### 1. The chain and the starting equations

Take $N$ electrons on a periodic ring of $L$ sites, with $L$ even and $L\ge4$, and the Hubbard Hamiltonian

$$H=-t\sum_{j,\sigma}\left(c^\dagger_{j\sigma}c_{j+1,\sigma}+\text{h.c.}\right)+U\sum_j n_{j\uparrow}n_{j\downarrow},\qquad t>0,\quad U>0 .$$

Half filling means $N=L$. The number of down spins is $M\le L/2$, so that $S^z=L/2-M$. Momenta are wave numbers in units of the inverse lattice spacing, and $u=U/4t$.

The Lieb–Wu solution is our first premise. An eigenstate is labelled by $N$ charge momenta $k_j$ and $M$ spin rapidities $\Lambda_\alpha$ that satisfy

$$e^{ik_jL}=\prod_{\alpha=1}^{M}\frac{\Lambda_\alpha-\sin k_j-iu}{\Lambda_\alpha-\sin k_j+iu},\tag{1}$$

$$\prod_{j=1}^{N}\frac{\Lambda_\alpha-\sin k_j+iu}{\Lambda_\alpha-\sin k_j-iu}=\prod_{\beta\ne\alpha}\frac{\Lambda_\alpha-\Lambda_\beta+2iu}{\Lambda_\alpha-\Lambda_\beta-2iu}.\tag{2}$$

Its energy is $E=-2t\sum_j\cos k_j$ and its momentum is $P=\sum_jk_j$ modulo $2\pi$. A state with finite rapidities is a highest-weight state of the total spin, so $S=S^z$.

### 2. Which solutions, and in which order of limits

We take solutions whose $k_j$ are real and distinct modulo $2\pi$, and whose ratios $\Lambda_\alpha/u$ tend to distinct finite real values as $u\to\infty$. This limit is taken at fixed $L$, with energies kept to order $t/u$. The limit $L\to\infty$ comes afterwards.

Real momenta imply $|E|\le2tL$. The hopping term is also bounded at fixed $L$, so the mean interaction energy stays bounded as $U$ grows. The mean number of doubly occupied sites therefore tends to zero. With $N=L$ each site then holds one electron, and the spins are the remaining degrees of freedom.

### 3. Why the rapidities must be rescaled

If the $\Lambda_\alpha$ were held fixed as $u\to\infty$, every factor in (2) would tend to $-1$ and the rapidities would drop out. To retain them, put

$$\Lambda_\alpha=2u\,x_\alpha,\qquad y_j=\frac{\sin k_j}{2u}.$$

A factor on the left of (2) becomes $(x_\alpha-y_j+i/2)/(x_\alpha-y_j-i/2)$. Since $|y_j|\le1/2u$, all $N=L$ factors become equal in the limit, and

$$\left(\frac{x_\alpha+i/2}{x_\alpha-i/2}\right)^{L}=\prod_{\beta\ne\alpha}\frac{x_\alpha-x_\beta+i}{x_\alpha-x_\beta-i}.\tag{3}$$

These are the Bethe equations of the spin-1/2 Heisenberg ring. The exponent counts electrons, and half filling is what makes it equal to the number of sites.

For real $x$, with the principal branch of the arctangent, define

$$\theta(x)=2\arctan 2x,\qquad \kappa(x)=\pi-\theta(x).$$

Writing $x\pm i/2=\pm(i/2)(1\mp2ix)$ and differentiating the arctangent give

$$\frac{x+i/2}{x-i/2}=-e^{-i\theta(x)}=e^{i\kappa(x)},\qquad \kappa'(x)=-\frac{1}{x^2+1/4}.\tag{4}$$

### 4. Where the exchange constant comes from

Equation (3) contains no energy scale, so the scale has to come from (1). By (4), each factor in (1) equals $e^{-i\kappa(x_\alpha-y_j)}$. Taking logarithms,

$$Lk_j=2\pi n_j-\sum_\alpha\kappa(x_\alpha-y_j),\tag{5}$$

with integers $n_j$. Introduce two sums that do not depend on $j$,

$$K=\sum_\alpha\kappa(x_\alpha),\qquad W=\sum_\alpha\frac{1}{x_\alpha^2+1/4}.$$

To first order in $y_j$ the sum in (5) is $K+y_jW$. Hence

$$k_j=k_j^0-\frac{W\sin k_j^0}{2uL}+O(u^{-2}),\qquad k_j^0=\frac{2\pi n_j-K}{L}.$$

There are $L$ inequivalent values of $n_j$ and $L$ distinct momenta, so every value is occupied and we may set $n_j=j$. The $k_j^0$ are then equally spaced around the circle. The geometric sums $\sum_je^{ik_j^0}$ and $\sum_je^{2ik_j^0}$ vanish for $L\ge4$, whatever the value of $K$, which gives

$$\sum_j\cos k_j^0=\sum_j\sin k_j^0=0,\qquad\sum_j\sin^2k_j^0=\frac L2 .$$

The term of order $t$ in the energy thus vanishes for every spin configuration. The next term comes from the shift of the momenta:

$$E=2t\sum_j\sin k_j^0\,(k_j-k_j^0)=-2t\,\frac{W}{2uL}\,\frac L2=-\frac{t}{2u}\,W .$$

At this order $W$ can be evaluated with the roots of (3). The result is

$$E=-\frac J2\sum_{\alpha=1}^M\frac{1}{x_\alpha^2+1/4},\qquad J=\frac tu=\frac{4t^2}{U}.\tag{6}$$

Summing the $k_j^0$ gives $\pi(L+1)-K$. For even $L$ the electron momentum in the limit is therefore

$$P=\pi-K\pmod{2\pi}.\tag{7}$$

### 5. The factor in $J$, checked on four sites

Take $L=4$, $M=1$, $\Lambda=0$ and momenta $\pm k_1,\pm k_2$. The factors of each pair multiply to one, so (2) holds at any $u$. Equation (5) reads

$$4k_n=(2n-1)\pi-2\arctan\frac{\sin k_n}{u},\qquad n=1,2 .$$

At large $u$ the momenta lie at $\pi/4$ and $3\pi/4$, each shifted by $-\sin k_n/2u$. Since $\sin^2k_n\to1/2$ for both, the energy $-4t(\cos k_1+\cos k_2)$ becomes $-2t/u=-2J$. Equation (6) with the single root $x=0$ also gives $-2J$.

### 6. The constant that separates two ground-state energies

Define the spin Hamiltonian, with dimensionless spin-1/2 operators and each bond counted once, as

$$H_s=J\sum_{j=1}^L\mathbf S_j\cdot\mathbf S_{j+1}.$$

Bethe's solution assigns to a set of roots of (3) the eigenvalue $E_s=JL/4-J\sum_\alpha[1-\cos\kappa(x_\alpha)]$. The real part of (4) gives $1-\cos\kappa=\tfrac12/(x^2+1/4)$. Comparison with (6) then shows that

$$E_s=E+\frac{JL}{4}.\tag{8}$$

The Hubbard energies are thus those of $J\sum_j(\mathbf S_j\cdot\mathbf S_{j+1}-1/4)$. The fully polarized state confirms the constant: the Pauli principle blocks all its hops, so $E=0$, while each bond contributes $J/4$ to $H_s$.

### 7. Counting the places available to real roots

By (4), a factor on the right of (3) equals $-e^{-i\theta((x_\alpha-x_\beta)/2)}$. The logarithm of (3) can therefore be written as

$$z(x_\alpha)=\frac{I_\alpha}{L},\qquad z(x)=\frac1{2\pi}\left[\theta(x)-\frac1L\sum_{\beta=1}^M\theta\!\left(\frac{x-x_\beta}{2}\right)\right].\tag{9}$$

The term $\beta=\alpha$ may be included because $\theta(0)=0$. The $L$ minus signs on the left of (3) and the $M-1$ on the right require $e^{2\pi iI_\alpha}=(-1)^{L-M+1}$. Thus $I_\alpha$ is an integer when $L-M$ is odd and half an odd integer when $L-M$ is even.

For $M=L/2$ and $M=L/2-1$ we adopt these premises: the counting function $z$ increases with $x$; each choice of distinct allowed $I_\alpha$ yields one real solution; and the real solution with $M=L/2$ is the ground state.

Since $\theta(\pm\infty)=\pm\pi$, the function $Lz$ runs from $-(L-M)/2$ to $(L-M)/2$. The allowed values strictly inside this interval, which we call slots, are

$$I=-\frac{L-M-1}{2},\ -\frac{L-M-1}{2}+1,\ \dots,\ \frac{L-M-1}{2}.$$

There are $L-M$ slots for $M$ roots. The number of empty slots, or holes, is

$$n_h=L-2M=2S^z.\tag{10}$$

The ground state has no hole and is a singlet. Removing one root also creates one more slot, so a state with $M=L/2-1$ has two holes and belongs to a triplet. By (10), the number of holes is even on an even ring.

For $L=4$ and $M=2$ the slots are $\pm1/2$ and the roots are $\pm x$. Equation (9) reduces to $3\theta(x)=\pi$, so $x=1/(2\sqrt3)$. Equations (6) and (8) give $E=-3J$ and $E_s=-2J$.

### 8. From a sum over roots to an integral

An excitation changes the total energy by an amount of order $J$, so the density must be kept to order $1/L$. The points $I/L$ are the midpoints of $L-M$ cells of width $1/L$, and these cells cover the range of $z$ with nothing left over. A sum over all slots is therefore the midpoint rule for an integral over $z$, with no extra end term. We take as the premise of the thermodynamic limit that the error of this rule vanishes as $L\to\infty$ at fixed hole positions.

A hole in slot $\bar I_h$ has the rapidity $x_h$ defined by $z(x_h)=\bar I_h/L$. A sum over roots is the sum over slots minus the sum over holes, so

$$\sum_\alpha f(x_\alpha)\to L\int_{-\infty}^\infty f(x)\rho(x)\,dx,\qquad\rho(x)=z'(x)-\frac1L\sum_h\delta(x-x_h).$$

Define the kernels

$$a_n(x)=\frac1{2\pi}\,\frac{n}{x^2+n^2/4}.$$

The derivative of $\theta(x)/2\pi$ is $a_1(x)$, and that of $\theta(x/2)/2\pi$ is $a_2(x)$. Differentiating $z$ in (9) gives a linear equation for the root density,

$$\rho(x)+\int_{-\infty}^\infty a_2(x-y)\rho(y)\,dy=a_1(x)-\frac1L\sum_h\delta(x-x_h),\tag{11}$$

and the energy (6) becomes

$$E=-\pi JL\int_{-\infty}^\infty a_1(x)\rho(x)\,dx.\tag{12}$$

### 9. Solving for the ground-state density

The integral in (11) extends over the whole line, so the convolution theorem applies. Our convention is $\hat f(\omega)=\int e^{i\omega x}f(x)\,dx$. Closing the contour around the pole of $a_n$ at $x=in/2$ for $\omega>0$, or at $x=-in/2$ for $\omega<0$, gives

$$\hat a_n(\omega)=e^{-n|\omega|/2}.$$

Without holes, (11) becomes $(1+e^{-|\omega|})\hat\rho_0=e^{-|\omega|/2}$, so that

$$\hat\rho_0(\omega)=\frac{1}{2\cosh(\omega/2)}.$$

For $x>0$ the inverse transform is closed in the lower half-plane. The poles lie at $\omega=-i\pi(2m+1)$ with $m=0,1,\dots$, and $\hat\rho_0$ has residue $i(-1)^m$ there. The clockwise contour supplies $-2\pi i$ and the inverse transform supplies $1/2\pi$, which leaves a geometric series:

$$\rho_0(x)=\sum_{m=0}^\infty(-1)^me^{-\pi(2m+1)x}=\frac{1}{2\cosh\pi x}.\tag{13}$$

Because $\hat\rho_0$ is even, the closed form holds for negative $x$ as well. Its integral is $\hat\rho_0(0)=1/2$, which reproduces $M=L/2$. The form of (13) depends on the scale of the rapidity: for $\lambda=2x$ the same distribution has the density $1/[4\cosh(\pi\lambda/2)]$.

### 10. The Hulthén energy

Insert $\rho_0$ in (12) and use Parseval's theorem:

$$\frac EL=-\frac J2\int_{-\infty}^\infty\frac{e^{-|\omega|/2}}{2\cosh(\omega/2)}\,d\omega=-J\int_0^\infty\frac{d\omega}{e^\omega+1}=-J\ln2 .$$

The last step uses the antiderivative $-\ln(1+e^{-\omega})$. The Hubbard ground-state energy per site is thus $-(4t^2/U)\ln2$ at leading order. Adding the constant in (8) gives Hulthén's energy per site of the Heisenberg chain,

$$e_0=\frac{E_s}{L}=J\left(\frac14-\ln2\right).\tag{14}$$

There is one bond per site, so translation invariance gives $\langle\mathbf S_j\cdot\mathbf S_{j+1}\rangle=e_0/J$, which equals −0.4431. This lies between the value $-1/4$ of a Néel product state and the value $-3/4$ of an isolated singlet bond.

### 11. Why a hole carries spin 1/2, and what it costs

With holes present, write $\rho=\rho_0+\delta\rho$. Equation (11) is linear, so the holes contribute additively:

$$\delta\hat\rho(\omega)=-\frac1L\sum_h\frac{e^{i\omega x_h}}{1+e^{-|\omega|}}=-\frac1L\sum_he^{i\omega x_h}\left[1-\frac{1}{e^{|\omega|}+1}\right].$$

The first term in the bracket is the missing root, and the second is the rearrangement of all the others. At $\omega=0$ the first removes one root and the second restores half a root. Each hole therefore changes $M$ by $-1/2$ and $S^z$ by $+1/2$, in agreement with the count (10). This spin-1/2 excitation is the spinon.

The energy change follows from (12) and Parseval's theorem:

$$\Delta E=\pi J\sum_h\int_{-\infty}^\infty\frac{d\omega}{2\pi}\,\frac{e^{-|\omega|/2}}{1+e^{-|\omega|}}\,e^{i\omega x_h}.$$

The fraction under the integral is $\hat\rho_0$, so each integral equals $\rho_0(-x_h)=\rho_0(x_h)$. Hence

$$\Delta E=\sum_h\varepsilon(x_h),\qquad\varepsilon(x)=\pi J\rho_0(x)=\frac{\pi J}{2\cosh\pi x}.\tag{15}$$

The constant in (8) cancels in this difference, so (15) holds for both $H$ and $H_s$.

### 12. Why the spinon fills half a Brillouin zone

Sum (9) over the roots. The double sum vanishes because $\theta$ is odd, leaving $\sum_\alpha\theta(x_\alpha)=(2\pi/L)\sum_\alpha I_\alpha$. With $\kappa=\pi-\theta$ and (7),

$$P=\pi-\pi M+\frac{2\pi}{L}\sum_\alpha I_\alpha\pmod{2\pi}.$$

The slots are symmetric about zero and sum to zero. The ground state therefore has $P_0=\pi-\pi L/2$. In a two-hole state $M$ is smaller by one and $\sum_\alpha I_\alpha=-\bar I_1-\bar I_2$. Its momentum relative to the ground state is

$$q=P-P_0=\pi-\frac{2\pi}{L}\left(\bar I_1+\bar I_2\right).$$

By convention we share the term $\pi$ equally between the two holes:

$$q=p_1+p_2,\qquad p_h=\frac\pi2-\frac{2\pi\bar I_h}{L}.$$

The $L/2+1$ slots run from $-L/4$ to $L/4$. Thus $p_h$ moves in steps of $2\pi/L$ across an interval of length $\pi$, half of the Brillouin zone.

As $L\to\infty$, the ratio $\bar I_h/L$ tends to the ground-state counting function at $x_h$. That function is odd and has the derivative (13), so

$$z_0(x)=\int_0^x\rho_0(y)\,dy=\frac{1}{2\pi}\arctan(\sinh\pi x),$$

$$p(x)=\frac\pi2-\arctan(\sinh\pi x).\tag{16}$$

As $x$ runs from $-\infty$ to $\infty$, $p$ falls from $\pi$ to $0$. Moreover $\sin p=(1+\sinh^2\pi x)^{-1/2}=1/\cosh\pi x$. Eliminating $x$ from (15) gives the spinon dispersion

$$\varepsilon(p)=\frac{\pi J}{2}\sin p,\qquad0<p<\pi.\tag{17}$$

The energy tends to zero linearly at both ends. For a lattice spacing $a$, the magnitude of the group velocity there is $v=\pi Ja/2\hbar$.

### 13. The two edges of the continuum

Fix $q$ between $0$ and $2\pi$ and write $p_{1,2}=q/2\pm d$. The addition theorem for sines turns the sum of two energies (17) into

$$\Delta E=\frac{\pi J}{2}\left(\sin p_1+\sin p_2\right)=\pi J\sin\frac q2\,\cos d .$$

Both momenta must lie between $0$ and $\pi$, which restricts their half-difference to

$$|d|<\min\left(\frac q2,\ \pi-\frac q2\right)\le\frac\pi2 .$$

On this interval $\cos d$ decreases continuously with $|d|$, from $1$ to $|\cos(q/2)|$. Using $2\sin(q/2)\cos(q/2)=\sin q$, we find that the two-spinon triplets fill the band between

$$E_-(q)=\frac{\pi J}{2}\,|\sin q|,\qquad E_+(q)=\pi J\left|\sin\frac q2\right|.\tag{18}$$

The absolute values make both edges periodic in $q$ with period $2\pi$.

At the upper edge $d=0$, and the spinons share the momentum equally. At the lower edge one spinon approaches $p=0$ or $p=\pi$, where its energy vanishes, and the other carries all the energy. The lower edge is the des Cloizeaux–Pearson dispersion, and this is why it has the same amplitude as (17). At $q=\pi$ the band extends from $0$ to $\pi J$, so the spin spectrum has no gap.

The lower edge turns over at $q=\pi/2$, where it reaches the maximum energy $\pi J/2$ of one spinon, and falls back to zero at $q=\pi$, while the upper edge keeps rising to $\pi J$. The figure shows both edges (18) in units of $J$ for $0\le q\le\pi$; the range from $\pi$ to $2\pi$ is the mirror image. The two-spinon triplets fill the region between the curves, which leave $q=0$ with the same slope and lie farthest apart at $q=\pi$.

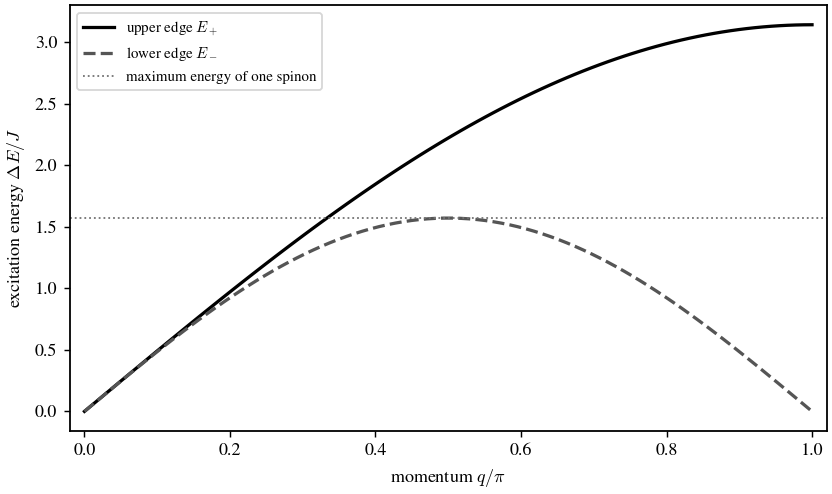

Equations (14), (17) and (18) hold under the premises used: half filling, nearest-neighbour hopping, no magnetic field, leading order in $t/U$, and $L\to\infty$ taken last. Equation (18) bounds the two-hole states with real roots.

### 14. Numbers for a model leg of a zigzag chain

We represent one leg of a SrCuO₂-type zigzag chain by a single half-filled Hubbard chain, and assume zero coupling to the other leg. The assumed parameters are a hopping $t$ of 0.5 eV, a repulsion $U$ of 5 eV and a spacing $a$ of 0.4 nm along the leg. The results below are the leading-order values of this model, and none is a measured property of the compound.

The expansion parameter $1/u$ is 0.40, and (6) gives an exchange constant $J$ of 200 meV. The ground-state energy per site is −139 meV with the zero of $H$, and the Hulthén energy $e_0$ is −88.6 meV with the zero of $H_s$. A spinon has a maximum energy of 314 meV and a limiting speed $v$ of 1.91 × 10⁵ m/s. Equation (18) gives these edges at the wave number $q/a$:

| $q$ | $q/a$ (nm⁻¹) | $E_-$ (meV) | $E_+$ (meV) |
|---|---|---|---|
| $\pi/4$ | 1.96 | 222 | 240 |
| $\pi/2$ | 3.93 | 314 | 444 |
| $3\pi/4$ | 5.89 | 222 | 580 |
| $\pi$ | 7.85 | 0 | 628 |

Now fix the excitation energy $\Delta E$ at 150 meV, which is below $\pi J/2$. Between $q=\pi/2$ and $q=3\pi/2$ the upper edge is at least $\pi J/\sqrt2$, so the lower edge decides which of these momenta are allowed. In this range of $q$, two-spinon states of energy $\Delta E$ occupy the window $|q-\pi|<\arcsin(2\Delta E/\pi J)$, whose full width in wave number is 2.49 nm⁻¹.

At the centre of the window $p_2=\pi-p_1$, so the spinons have equal energies and $\sin p_1=\Delta E/\pi J$. Their momenta are 0.241 and 2.90 in units of $1/a$. By (15) and (16) they are holes at the rapidities ±0.672, and each carries spin 1/2 and an energy of 75 meV.